# Fixing a Gaussian self-energy potential from two shifts of a 2s level

## Premises

The Pyykkö–Zhao potential represents the electron self-energy by a local Gaussian centred on the nucleus,

$$V(r)=B\,e^{-\beta r^2}.$$

Two data are to fix its height $B$ and its width $\beta^{-1/2}$. One is the energy shift $\Delta E$ of an s level. The other is the fractional shift $\eta$ of that level's hyperfine splitting. We take the splitting to be the Fermi contact term, which is proportional to the density at the nucleus, so that

$$\eta=\frac{\delta|\psi(0)|^2}{|\psi(0)|^2}.$$

We use Hartree atomic units and work to first order in $B$, with $|B|/\beta\ll1$. One electron moves around a fixed point nucleus of charge $Z$. Up to the last section it obeys the Schrödinger equation with $H_0=-\tfrac12\nabla^2-Z/r$, and its wave functions are real.

The example is the 2s level of hydrogen-like copper, $Z$ = 29. With $x=Zr$ and $\rho_0=|\psi(0)|^2$,

$$\psi=\sqrt{\rho_0}\,\varphi(x),\qquad \varphi=\left(1-\frac x2\right)e^{-x/2},\qquad \rho_0=\frac{Z^3}{8\pi},\qquad E=-\frac{Z^2}{8}.$$

The width of the Gaussian in units of the orbital length $1/Z$ is

$$\epsilon=\frac{Z}{\sqrt\beta},$$

and a narrow Gaussian means $\epsilon\ll1$. Try each question below before reading its answer.

## 1. The energy shift

The first-order shift is $\Delta E=\int V\psi^2\,d^3r$. Kato's cusp condition, $\psi'(0)=-Z\psi(0)$, makes the density of any s state begin as $\rho_0(1-2Zr)$. The first rule of our model is to keep these two terms.

> **Predict.** A constant density would give $B\rho_0$ times the volume of the Gaussian. Does the cusp raise or lower this value, and with what power of $\epsilon$?

The density falls away from the nucleus, so the cusp lowers the magnitude of the shift. The two integrals needed are

$$\int e^{-\beta r^2}d^3r=\left(\frac\pi\beta\right)^{3/2},\qquad \int r\,e^{-\beta r^2}d^3r=\frac{2\pi}{\beta^2}.$$

They give a correction linear in $\epsilon$:

$$\Delta E=B\left(\frac\pi\beta\right)^{3/2}\rho_0\left[1-\frac{4Z}{\sqrt{\pi\beta}}\right].\tag{1}$$

At leading order the energy determines the product $B\beta^{-3/2}$. To separate $B$ from $\beta$, the hyperfine shift must depend on a different product.

## 2. A trial with two levels

The density at the nucleus changes because $V$ mixes other functions into $\psi$. Since $V$ is spherical, these are s functions. The simplest trial is to admit one more level, the 1s.

> **Predict.** Can a model made of the 1s and 2s levels separate $B$ from $\beta$?

It cannot when the Gaussian is narrow. For $\epsilon\to0$ the coupling is $V_{12}=B(\pi/\beta)^{3/2}\psi_{1s}(0)\psi(0)$. The 1s level lies $3Z^2/8$ lower and has $\psi_{1s}(0)^2=8\rho_0$. First-order mixing therefore gives

$$\eta_{1s}=2\,\frac{\psi_{1s}(0)}{\psi(0)}\,\frac{V_{12}}{3Z^2/8}=\frac{128}{3Z^2}\,\Delta E.$$

This contains the same product $B\beta^{-3/2}$ as the energy. The argument extends to any fixed finite set of hydrogenic levels, because every coupling has that factor as $\epsilon\to0$. We need a function whose shape contracts together with the Gaussian.

## 3. The smallest model: a constant and one function that contracts with the Gaussian

The first-order change of the wave function obeys

$$(H_0-E)\,\delta\psi=-(V-\Delta E)\,\psi,\qquad \langle\psi|\delta\psi\rangle=0.\tag{2}$$

Measure distance by $t=\sqrt\beta\,r$ and divide by $\beta$:

$$\left[-\frac12\nabla_t^2-\frac\epsilon t+\frac{\epsilon^2}{8}\right]\delta\psi=-\frac B\beta\left(e^{-t^2}-\frac{\Delta E}{B}\right)\psi.$$

> **Predict.** Which terms survive at $\epsilon=0$, and what combination of $B$ and $\beta$ must then set the size of $\delta\psi$?

The Coulomb and binding terms drop out. So does $\Delta E/B$, which by (1) begins as $\sqrt\pi\,\epsilon^3/8$. The orbital becomes the constant $\sqrt{\rho_0}$, and the one parameter left is $B/\beta$. The second rule of the model is to use this limiting equation, with a correction that vanishes far outside the Gaussian:

$$\nabla^2\delta\psi=2B\sqrt{\rho_0}\,e^{-\beta r^2},\qquad \delta\psi\to0\quad(\sqrt\beta\,r\to\infty).\tag{3}$$

Two basis functions solve it, the constant and one function $\chi$:

$$\psi+\delta\psi=\sqrt{\rho_0}\,[1+c\,\chi(r)],\qquad \chi(r)=\frac{\sqrt\pi\,\operatorname{erf}(\sqrt\beta\,r)}{2\sqrt\beta\,r},\qquad \chi(0)=1.$$

Using $\nabla^2\chi=(r\chi)''/r$, we find $\nabla^2\chi=-2\beta e^{-\beta r^2}$. Equation (3) is thus satisfied at every $r$ if $c=-B/\beta$. The density at the origin changes by the factor $1+2c$ to first order, so

$$\eta=-\frac{2B}{\beta}.\tag{4}$$

A repulsive Gaussian raises the level and depletes the density at the nucleus. The two-level trial gave the opposite sign for $\eta$.

Both data can be read from the one function $c\chi$. Its central value is $\eta/2$. Its tail is $-a/r$ with $a=\sqrt\pi B/(2\beta^{3/2})$, and the leading term of (1) is $2\pi\rho_0a$. The ratio of tail strength to central value is a length, which gives the width.

## 4. Inverting the two data

> **Predict.** Which parameter cancels from $\Delta E/\eta$? What must the signs of the data be?

The height $B$ cancels. As long as the bracket in (1) is positive, $\Delta E$ and $\eta$ must have opposite signs. Combine the data into the positive number

$$\epsilon_0=-\frac{2Z\,\Delta E}{\pi^{3/2}\rho_0\,\eta}=-\frac{16\,\Delta E}{\sqrt\pi\,Z^2\eta},$$

where the second form is for 2s. Dividing (1) by (4) gives

$$\epsilon\left(1-\frac{4\epsilon}{\sqrt\pi}\right)=\epsilon_0.$$

At leading order $\epsilon=\epsilon_0$, that is,

$$\beta=\frac{\pi^3\rho_0^2\,\eta^2}{4\,\Delta E^2},\qquad B=-\frac{\eta\beta}{2}.\tag{5}$$

With the cusp retained, the quadratic has real roots for $\epsilon_0\le\sqrt\pi/16$. The root that tends to zero with $\epsilon_0$, and so describes a narrow Gaussian, gives

$$\epsilon=\frac{\sqrt\pi}{8}\left(1-\sqrt{1-\frac{16\epsilon_0}{\sqrt\pi}}\right),\qquad \beta=\frac{Z^2}{\epsilon^2},\qquad B=-\frac{\eta\beta}{2}.\tag{6}$$

Take as assumed model data $\Delta E$ = 0.8 eV and $\eta$ = −0.006. All fitted values below belong to this model. In atomic units $\Delta E$ = 0.0294 and $\rho_0$ = 970, so $\epsilon_0$ = 0.0526. Equation (5) gives a width of 0.0960 pm, and (6) gives 0.111 pm.

## 5. Comparison with the general statement

We now restore the terms that the model dropped. For any bound s state of $H_0$, define the response function $g(r)$ by

$$(H_0-E)\,g=\delta^3(\mathbf r)-\psi(0)\,\psi(r),\qquad \langle\psi|g\rangle=0.$$

Multiply (2) by $g$, integrate, and let the Hermitian operator act on $g$. The two orthogonality conditions leave

$$\delta\psi(0)=-\int g\,V\psi\,d^3r.\tag{7}$$

> **Predict.** Does the narrow limit of $\eta$ depend on which s state is used?

It does not. The delta function fixes the leading singularity as $g\simeq1/(2\pi r)$, whatever the value of $E$. For $\epsilon\to0$, equation (7) then gives

$$\eta\to-4B\int_0^\infty r\,e^{-\beta r^2}dr=-\frac{2B}{\beta}.$$

This confirms the boundary condition chosen in (3). The general statement follows: for a given s state and $Z\ll\sqrt\beta$, equation (1) holds through relative order $\epsilon$, and (4) holds at leading order.

For 2s the corrections can be written out. Put $g=Zw(x)/(2\pi)$. For $x>0$ the defining equation becomes

$$-\frac12w''-\frac{w'}{x}-\frac wx+\frac w8=-\frac\varphi4.$$

Substitution verifies the solution

$$w=e^{-x/2}\left[\frac1x+\frac32-\frac{13x}{4}+\frac{x^2}{4}+(x-2)(\ln x+\gamma_E)\right],$$

where $\gamma_E$ is Euler's constant. It begins as $1/x$ and satisfies $\int_0^\infty x^2w\varphi\,dx=0$.

As a check, replace $V$ by $-\delta Z/r$. Since $\rho_0\propto Z^3$, the answer must be $\eta=3\,\delta Z/Z$. Equation (7) gives $(4\,\delta Z/Z)\int_0^\infty xw\varphi\,dx$, and the integral is indeed $3/4$.

For a Gaussian of any width, the complete first-order shifts are

$$\Delta E=B\left(\frac\pi\beta\right)^{3/2}\rho_0\,J(\epsilon),\qquad \eta=-\frac{2B}{\beta}\,K(\epsilon),\tag{8}$$

with

$$J=\frac{4}{\sqrt\pi}\int_0^\infty t^2\varphi(\epsilon t)^2e^{-t^2}dt,\qquad K=2\epsilon\int_0^\infty t^2\,w(\epsilon t)\,\varphi(\epsilon t)\,e^{-t^2}dt.$$

Completing the square in the exponent and integrating by parts gives

$$J=\left(1+\frac{19\epsilon^2}{8}+\frac{5\epsilon^4}{8}+\frac{\epsilon^6}{32}\right)e^{\epsilon^2/4}\operatorname{erfc}\frac\epsilon2-\frac{\epsilon}{\sqrt\pi}\left(3+\frac{9\epsilon^2}{8}+\frac{\epsilon^4}{16}\right).$$

Its expansion is $J=1-4\epsilon/\sqrt\pi+21\epsilon^2/8+\dots$, and the first two terms are the bracket of (1).

> **Predict.** The model has $K=1$. Is the first correction to $K$ smaller than the cusp correction to $J$? Look at the logarithm in $w$.

For small $\epsilon$ it is larger. Near the origin $xw\varphi=1-2x(\ln x+\gamma_E)+O(x^2\ln x)$. With

$$\int_0^\infty t^2e^{-t^2}dt=\frac{\sqrt\pi}{4},\qquad \int_0^\infty t^2\ln t\;e^{-t^2}dt=\frac{\sqrt\pi}{8}\,(2-\gamma_E-2\ln2),$$

we obtain

$$K=1+\sqrt\pi\,\epsilon\left[\ln\frac2\epsilon-1-\frac{\gamma_E}{2}\right]+O(\epsilon^2\ln\epsilon).\tag{9}$$

The table compares the complete factors with their expansions.

| $\epsilon$ | $J$ | $1-4\epsilon/\sqrt\pi$ | $K$ | $K$ from (9) |
|---|---|---|---|---|
| 0.1 | 0.7986 | 0.7743 | 1.2105 | 1.3026 |
| 0.01 | 0.9777 | 0.9774 | 1.0691 | 1.0711 |
| 0.001 | 0.9977 | 0.9977 | 1.0112 | 1.0112 |

Both factors tend to 1. A fit that is correct through order $\epsilon$ needs (9) as well as the cusp bracket.

The correction factors $J$ and $K$ of the 2s level are plotted against the width $\epsilon$, each with its expansion. Over the range shown $J$ falls steadily as the Gaussian widens, whereas $K$ first rises, reaches a maximum near $\epsilon\approx$ 0.1 and then falls back toward 1. At $\epsilon$ = 0.0751, the width found for copper in the next section, the cusp bracket is still close to $J$, but (9) already lies visibly above the complete $K$.

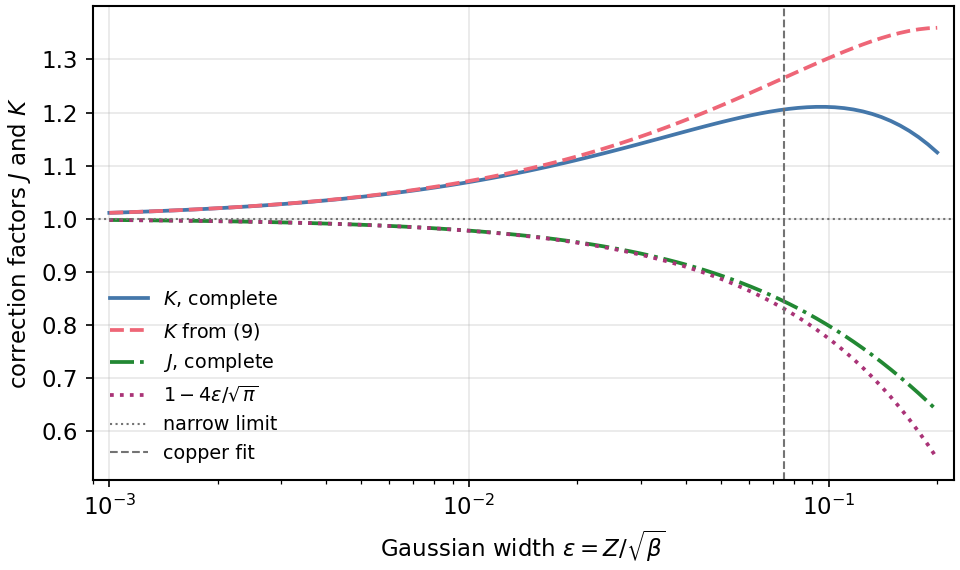

## 6. The copper fit with the complete factors

Dividing the two equations (8) gives

$$\epsilon\,\frac{J(\epsilon)}{K(\epsilon)}=\epsilon_0,\qquad \beta=\frac{Z^2}{\epsilon^2},\qquad B=-\frac{\eta\beta}{2K(\epsilon)}.\tag{10}$$

> **Predict.** Is the Gaussian from (10) wider or narrower than the one from (5)?

It is wider. For small $\epsilon$ we have $J<1<K$, so $\epsilon$ must exceed $\epsilon_0$. Solving (10) numerically between $\epsilon_0$ and $2\epsilon_0$ gives the last row below. The last two columns show the shifts that each fitted Gaussian produces when inserted in (8).

| Fit | $\epsilon$ | $\beta$ (bohr$^{-2}$) | $B$ (hartree) | $\Delta E$ (eV) | $\eta$ |
|---|---|---|---|---|---|
| Leading order, (5) | 0.0526 | 3.04 × 10⁵ | 912 | 0.711 | −0.00711 |
| With cusp, (6) | 0.0610 | 2.26 × 10⁵ | 678 | 0.809 | −0.00717 |
| Complete, (10) | 0.0751 | 1.49 × 10⁵ | 371 | 0.800 | −0.00600 |

The leading-order $\beta$ is 2.04 times the complete value. This ratio equals $(K/J)^2$ at the fitted $\epsilon$: the two corrections act in the same direction, and their combined factor is squared. If the assumed $\Delta E$ is divided by 100 at fixed $\eta$, then $\epsilon_0$ falls by the same factor and the ratio becomes 1.016.

## 7. The energy shift for a Dirac density

Now let the electron obey the Dirac equation, with $V$ added to the Coulomb potential energy. Let $P$ and $Q$ be the large and small radial components, normalised by $\int_0^\infty(P^2+Q^2)\,dr=1$. For an $s_{1/2}$ state of a point nucleus the radial density begins as

$$P^2+Q^2\simeq N^2r^{2\gamma},\qquad \gamma=\sqrt{1-(Z\alpha)^2},$$

where $\alpha$ is the fine-structure constant and $Z\alpha<1$. This density already contains the $r^2$ of the volume element.

> **Predict.** What power of $\beta$ replaces $\beta^{-3/2}$ in the energy shift?

The substitution $u=\beta r^2$ turns the integral into a gamma function. For a narrow Gaussian,

$$\Delta E=N^2B\int_0^\infty r^{2\gamma}e^{-\beta r^2}dr=\frac{N^2B\,\Gamma(\gamma+\frac12)}{2\,\beta^{\gamma+1/2}}.\tag{11}$$

With $\gamma=1$ and $N^2=4\pi\rho_0$, this is the leading term of (1).

For 2s, write $\nu=\sqrt{2+2\gamma}$ and $y=2Zr/\nu$. The Dirac–Coulomb solution has the density

$$P^2+Q^2=N^2r^{2\gamma}e^{-y}\left[1-\frac{y}{\nu-1}+\frac{y^2}{(\nu-1)^2(\nu+2)}\right],$$

and normalisation gives

$$N^2=\left(\frac{2Z}{\nu}\right)^{2\gamma+1}\frac{(\nu-1)(\nu+2)}{2\nu\,\Gamma(2\gamma+1)}.$$

For copper $\gamma$ = 0.9774. At the $\beta$ of the complete fit, (11) is 1.18 times the leading term of (1) for the same $B$. Keeping the exponential and the bracket of the Dirac density multiplies (11) by 0.844, the counterpart of $J$ = 0.845.

The Dirac density per unit volume behaves as $r^{2\gamma-2}$ and diverges at the origin, so $|\psi(0)|^2$ has no finite value and (4) remains a statement about the Schrödinger problem. In the narrow limit, a Dirac energy shift fixes the product $B\beta^{-(\gamma+1/2)}$. The two Schrödinger data fix $B\beta^{-3/2}$ and $B/\beta$, and hence $B$ and $\beta$ separately.